Three monatomic gases, A, B and C, are held at 300 K, and their atomic masses are not given. An atom of known speed $v$ is sent through each, and its mean free path $\lambda(v)$ is calculated for classical hard spheres with Maxwellian velocities. Dividing by $\lambda_{\rm fixed}$, the path among the same atoms at rest, removes density and diameter. What remains depends only on how $v$ compares with the thermal speeds of the gas, so each curve can be used to weigh its gas.

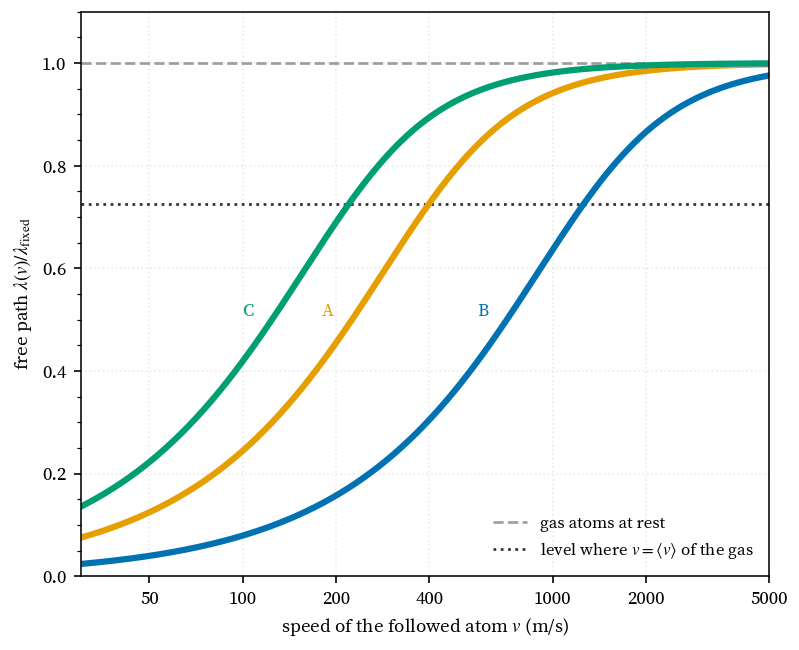

Start where B meets the dotted line. There $v$ equals the mean speed $\langle v\rangle$ of the gas atoms. The crossing lies about a third of the way from the 1000 tick to the 2000 tick. The axis is logarithmic, so

$$\langle v\rangle\approx1000\times2^{1/3}\approx1260\ \text{m/s},$$

with a reading error of about 40 m/s. From $\langle v\rangle=\sqrt{8kT/\pi m}$,

$$m=\frac{8kT}{\pi\langle v\rangle^2}\approx6.6\times10^{-27}\ \text{kg}\approx4.0\ \text{u}.$$

The 3 % error in speed doubles to 6 % in mass: $m=4.0\pm0.3$ u. B is helium.

The foot of the curve gives a second reading. A slow atom is struck at a rate set by the gas alone, so $\lambda/\lambda_{\rm fixed}\approx v/\langle v\rangle$. At 100 m/s, B stands at $0.080\pm0.005$, which gives $\langle v\rangle\approx1250\pm80$ m/s. This agrees with the crossing but is half as precise.

Now weigh C. Krypton (84 u) would cross the dotted line near 275 m/s, xenon (131 u) near 220 m/s. The gap between them is several times the reading error, so the crossing settles which gas it is.

The mass of the followed atom appears nowhere: at a given speed, a heavier projectile would trace the same curve. Temperature does matter, because the curve fixes only $T/m$. An error of 1 % in the assumed 300 K passes straight into the mass as 1 %.